# Read current of a split-gate cell: storage transistor in series with a select gate

## Question

I am modelling the read current of an n-channel split-gate flash cell. The storage part of the channel, under the floating gate, touches the grounded source line. The select part, under the select gate, touches the drain. The select channel is short and the storage channel is long, so the two transconductance parameters differ.

Call them $k_1$ (storage) and $k_2$ (select), and call the overdrives $U_1$ and $U_2$. With the storage device in triode and the select device saturated, I want to show that

$$I=\frac{k_2}{2}(U_2-x)^2,\qquad x=\frac{S-\sqrt{S^2-(k_1+k_2)k_2U_2^2}}{k_1+k_2},\qquad S=k_1U_1+k_2U_2 .$$

Why the minus sign, and for which overdrives does the formula hold? I would like two derivations that do not lean on each other.

My model cell has these assumed parameters: mobility 300 cm²/(V s) in both parts, relative permittivity 3.9 for both gate dielectrics, dielectric thickness 9 nm under the floating gate and 6 nm under the select gate, channel width 200 nm, storage length 300 nm and select length 100 nm. The assumed read condition is $U_1=$ 1.8 V, $U_2=$ 1.2 V and a drain potential of 1.5 V.

## Answer

### Conventions

All potentials are measured from the grounded source line, and $I>0$ flows from drain to source. The channel potential at the boundary between the two parts is $x$. With floating-gate potential $V_F$, select-gate potential $V_G$ and thresholds $V_{T1}$, $V_{T2}$,

$$U_1=V_F-V_{T1}>0,\qquad U_2=V_G-V_{T2}>0 .$$

Both overdrives refer to the source line. The select device has its own source at potential $x$, so its gate-to-source overdrive is $U_2-x$. The thresholds and $V_F$ are taken as independent of $x$. "Short" and "long" compare the two lengths; both parts obey the square law.

The select device is saturated when its drain-to-source voltage is at least its overdrive, $V_D-x\ge U_2-x$. The unknown $x$ cancels, which leaves the condition $V_D\ge U_2$.

### Derivation 1: balance of currents at the internal node

Take the square-law terminal characteristics as given. The storage device has drain-to-source voltage $x$ and is in triode for $0\le x\le U_1$:

$$I_1(x)=k_1\left(U_1x-\frac{x^2}{2}\right).$$

The saturated select device carries, for $0\le x\le U_2$,

$$I_2(x)=\frac{k_2}{2}(U_2-x)^2 .$$

In steady state no charge accumulates at the internal node, so $I_1=I_2$. Define the mismatch $g(x)=I_2(x)-I_1(x)$ and expand:

$$g(x)=\frac{k_2U_2^2}{2}-k_2U_2x+\frac{k_2x^2}{2}-k_1U_1x+\frac{k_1x^2}{2}.$$

Collecting powers of $x$ gives

$$g(x)=\frac{k_1+k_2}{2}x^2-Sx+\frac{k_2U_2^2}{2},\qquad S=k_1U_1+k_2U_2 .$$

The equation $g(x)=0$ has the two roots

$$x_\pm=\frac{S\pm\Delta}{k_1+k_2},\qquad \Delta=\sqrt{S^2-(k_1+k_2)k_2U_2^2}.$$

**Choosing the root.** Both characteristics apply when $0\le x\le m$, where $m$ is the smaller of $U_1$ and $U_2$. The slope of the mismatch is

$$g'(x)=-k_1(U_1-x)-k_2(U_2-x).$$

It is negative for $0\le x<m$, so $g$ falls strictly across the interval. It starts at $g(0)=k_2U_2^2/2>0$. There is therefore one root in the interval if $g(m)\le0$, and none if $g(m)>0$.

At that root the slope is negative. The one point of the interval where the slope could vanish is $x=U_1=U_2$, and there $g=-k_1U_1^2/2$, which is not zero. An upward-opening parabola has negative slope at its smaller root and positive slope at its larger root. The operating point is therefore $x=x_-$, which explains the minus sign. Inserting it into $I_2$ gives the stated current.

**Finding the range.** There are two cases.

- If $U_2\le U_1$, then $m=U_2$ and $g(U_2)=-k_1U_2(U_1-U_2/2)<0$. The operating point exists.
- If $U_2>U_1$, then $m=U_1$ and $g(U_1)=\frac12\left[k_2(U_2-U_1)^2-k_1U_1^2\right]$. This is not positive when $\sqrt{k_2}\,(U_2-U_1)\le\sqrt{k_1}\,U_1$.

Both cases are contained in one condition, to be combined with $V_D\ge U_2$:

$$0<U_2\le U_1\left(1+\sqrt{\frac{k_1}{k_2}}\right).$$

At the upper end $x=U_1$, and the storage device is at the edge of its own saturation.

### Derivation 2: one continuous channel, solved for the current

This route does not start from transistor characteristics. It follows the mobile charge from source to drain, and its unknown is the current.

Let $s$ be the distance from the source, $V(s)$ the channel potential and $W$ the width. In part $j$ the mobile sheet charge has magnitude $C_jq$, where $C_j$ is the gate capacitance per area and

$$q(s)=U_j-V(s).$$

With drift at constant mobility $\mu$, the current is the same at each $s$:

$$I=\mu WC_j\,q\,\frac{dV}{ds}.$$

Inside one part $U_j$ is constant, so $dV=-dq$ and

$$\frac{d(q^2)}{ds}=-\frac{2I}{\mu WC_j}.$$

Thus $q^2$ falls linearly with distance. Over the full length $L_j$ it falls by $2I/k_j$, where

$$k_j=\frac{\mu WC_j}{L_j}.$$

**Storage part.** At the source $V=0$ and $q=U_1$. Just before the boundary,

$$q_a=\sqrt{U_1^2-\frac{2I}{k_1}} .$$

**Boundary.** The potential $V$ is continuous while the overdrive steps from $U_1$ to $U_2$. Just after the boundary,

$$q_b=q_a+U_2-U_1 .$$

**Select part.** Saturation means that $q$ reaches zero at the drain end of the select channel. Hence $q_b^2-2I/k_2=0$, or

$$q_b=\sqrt{\frac{2I}{k_2}} .$$

Eliminating $q_a$ and $q_b$ leaves one equation for the current:

$$\sqrt{\frac{2I}{k_2}}-\sqrt{U_1^2-\frac{2I}{k_1}}=U_2-U_1 .$$

**Solution by an angle.** The second square root requires $2I/k_1\le U_1^2$, so one may set

$$\sqrt{\frac{2I}{k_1}}=U_1\sin\theta,\qquad 0\le\theta\le\frac{\pi}{2}.$$

With $r=\sqrt{k_1/k_2}$ and $D=U_2-U_1$ the equation becomes

$$r\sin\theta-\cos\theta=\frac{D}{U_1}.$$

The left side has derivative $r\cos\theta+\sin\theta>0$. It rises from $-1$ at $\theta=0$ to $r$ at $\theta=\pi/2$. There is thus one solution for $-U_1<D\le rU_1$, which is the range $0<U_2\le U_1(1+r)$ again. No second root has to be discarded.

Now define $\varphi$ between 0 and $\pi/2$ by $\tan\varphi=1/r$. Then

$$\cos\varphi=\frac{r}{\sqrt{1+r^2}},\qquad \sin\varphi=\frac{1}{\sqrt{1+r^2}},$$

and the left side equals $\sqrt{1+r^2}\,\sin(\theta-\varphi)$. Since $\theta-\varphi$ lies between $-\pi/2$ and $\pi/2$, the arcsine can be taken directly:

$$\theta=\varphi+\arcsin\frac{D}{U_1\sqrt{1+r^2}},\qquad I=\frac{k_1U_1^2}{2}\sin^2\theta .$$

This is already a closed form for the read current.

**Return to the algebraic form.** The addition theorem for the sine gives

$$U_1\sin\theta=\frac{rD+\sqrt{(1+r^2)U_1^2-D^2}}{1+r^2}.$$

Because $q_b=\sqrt{2I/k_2}=rU_1\sin\theta$, multiply by $r$ and insert $r^2=k_1/k_2$:

$$q_b=\frac{k_1(U_2-U_1)+\sqrt{k_1\left[(k_1+k_2)U_1^2-k_2(U_2-U_1)^2\right]}}{k_1+k_2}.$$

The expression under the root expands to

$$k_1^2U_1^2+2k_1k_2U_1U_2-k_1k_2U_2^2=S^2-(k_1+k_2)k_2U_2^2=\Delta^2 .$$

The remaining term in the numerator is $k_1(U_2-U_1)=(k_1+k_2)U_2-S$. Therefore

$$q_b=U_2-\frac{S-\Delta}{k_1+k_2}=U_2-x,$$

and $I=k_2q_b^2/2$ is the stated result.

### Numbers for your model cell

With $C_j=\varepsilon_r\varepsilon_0/t_j$, your assumed parameters give the following values.

| Quantity | Value |
|---|---|
| $k_1$ | 7.67 × 10⁻⁵ A/V² |
| $k_2$ | 3.45 × 10⁻⁴ A/V² |
| $k_1/k_2$ | 0.222 |
| largest $U_2$ for this $U_1$ | 2.65 V |
| internal potential $x$ | 0.577 V |
| angle $\theta$ | 47.2° |
| read current $I$ | 6.70 × 10⁻⁵ A |

The conditions are met: $x$ is below $U_1$, $U_2$ is below its upper limit, and the drain potential exceeds $U_2$. At the boundary $q$ steps from 1.22 V on the storage side to 0.623 V on the select side.

### Limits, and the role of the short select channel

Multiplying numerator and denominator of $x$ by $S+\Delta$ gives

$$x=\frac{k_2U_2^2}{S+\Delta}.$$

**Strong storage device.** Let $k_1\to\infty$ with the other parameters fixed. Then $S\to\infty$, so $x\to0$ and $I\to k_2U_2^2/2$. The select device alone sets the current.

**Strong select device.** Let $k_2\to\infty$ with $U_2\le U_1$. The current cannot exceed $k_1U_1^2/2$, so $U_2-x=\sqrt{2I/k_2}\to0$. Hence

$$I\to k_1\left(U_1U_2-\frac{U_2^2}{2}\right).$$

The select gate then clamps the internal node at $U_2$.

For your geometry

$$\frac{k_1}{k_2}=\frac{t_2L_2}{t_1L_1},$$

so shortening the select channel raises $k_2$ and leaves $k_1$ unchanged. Differentiating $g(x)=0$ with respect to $k_2$, and using $g'(x)=-\Delta$ at the operating point, gives

$$\frac{\partial x}{\partial k_2}=\frac{(U_2-x)^2}{2\Delta}>0 .$$

The triode current rises with $x$ for $x<U_1$, so a shorter select channel raises the read current within this model. In your example the clamped limit is 1.11 × 10⁻⁴ A, and the cell delivers a fraction 0.606 of it.

### Response to threshold shifts

Differentiating $g(x)=0$ with respect to the overdrives gives

$$\frac{\partial x}{\partial U_1}=-\frac{k_1x}{\Delta},\qquad \frac{\partial x}{\partial U_2}=\frac{k_2(U_2-x)}{\Delta}.$$

Use $I=I_2$ for the first derivative of the current and $I=I_1$ for the second:

$$\frac{\partial I}{\partial U_1}=\frac{k_1k_2\,x(U_2-x)}{\Delta},\qquad \frac{\partial I}{\partial U_2}=\frac{k_1k_2(U_1-x)(U_2-x)}{\Delta}.$$

At fixed gate potentials a small rise of $V_{T1}$ lowers $U_1$ by the same amount, so the first expression is the read signal per volt of storage threshold shift. For your cell it is 3.08 × 10⁻⁵ A/V. The second is 6.53 × 10⁻⁵ A/V.

Their ratio is $(U_1-x)/x$. The current responds more strongly to the select threshold than to the storage threshold when $x<U_1/2$, and your read condition is such a case.

### A programmed state can leave the range

Suppose stored electrons reduce the storage overdrive to an assumed 0.6 V while $U_2$ stays at 1.2 V. The upper limit for $U_2$ is now 0.883 V, which is below the applied value. The storage device saturates, and

$$I=\frac{k_1U_1^2}{2},\qquad x=U_2-U_1\sqrt{\frac{k_1}{k_2}}.$$

This gives $I=$ 1.38 × 10⁻⁵ A and $x=$ 0.917 V, with $x$ above $U_1$ as saturation requires.

The triode formula still returns a real number here: $x=$ 0.982 V and a current of 8.22 × 10⁻⁶ A. That potential exceeds $U_1$, which contradicts the triode premise, and the current is too low. The reason is that $\Delta$ stays real up to

$$U_2=U_1\left(1+\sqrt{1+\frac{k_1}{k_2}}\right),$$

which lies beyond the limit of the triode regime. A real square root is therefore no proof that the formula applies. Check $x\le U_1$.

The triode formula agrees with the current that includes storage saturation up to $U_2=$ 0.883 V, and falls below it beyond that limit. Both currents are plotted against $U_2$ for the programmed state, with $U_1=$ 0.6 V and the $k_1$ and $k_2$ of your model cell held fixed. Past the limit the current of the cell stays constant, while the triode formula gives a current that decreases as the select gate is driven harder.

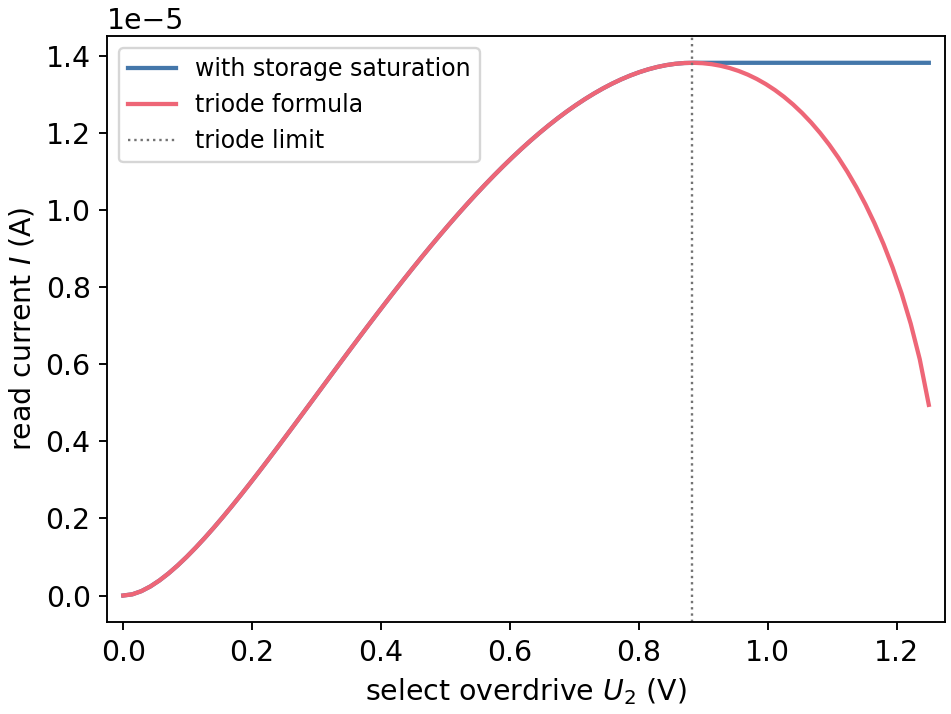

### What each route assumes

**Both routes** assume steady state, the same current through both parts, thresholds and floating-gate potential independent of $x$, and a saturated select device whose effective length does not depend on $V_D$. Series resistance at source and drain is set to zero.

**Derivation 1** further assumes the two square-law terminal characteristics. It needs no statement about the interior of the channels: $k_1$ and $k_2$ may be any positive constants, and the two devices may be joined by an ideal conductor. Its mathematical step is the choice between two roots, settled by the sign of $g'$.

**Derivation 2** further assumes a local picture:

- the sheet charge at each point is set by the gate above it and by the local potential $V(s)$;
- there is no mobile charge at zero local overdrive;
- the current is drift at constant mobility, without diffusion or velocity saturation;
- width and dielectric thickness are uniform within each part;
- the potential is continuous across a boundary of zero length;
- the select channel pinches off at its drain end.

From these premises it obtains the drop of $q^2$ along each part, which derivation 1 takes over in the form of terminal laws. It then eliminates the internal potential and solves for the current, so its uniqueness proof rests on a monotonic function of $\theta$ and not on a choice of root.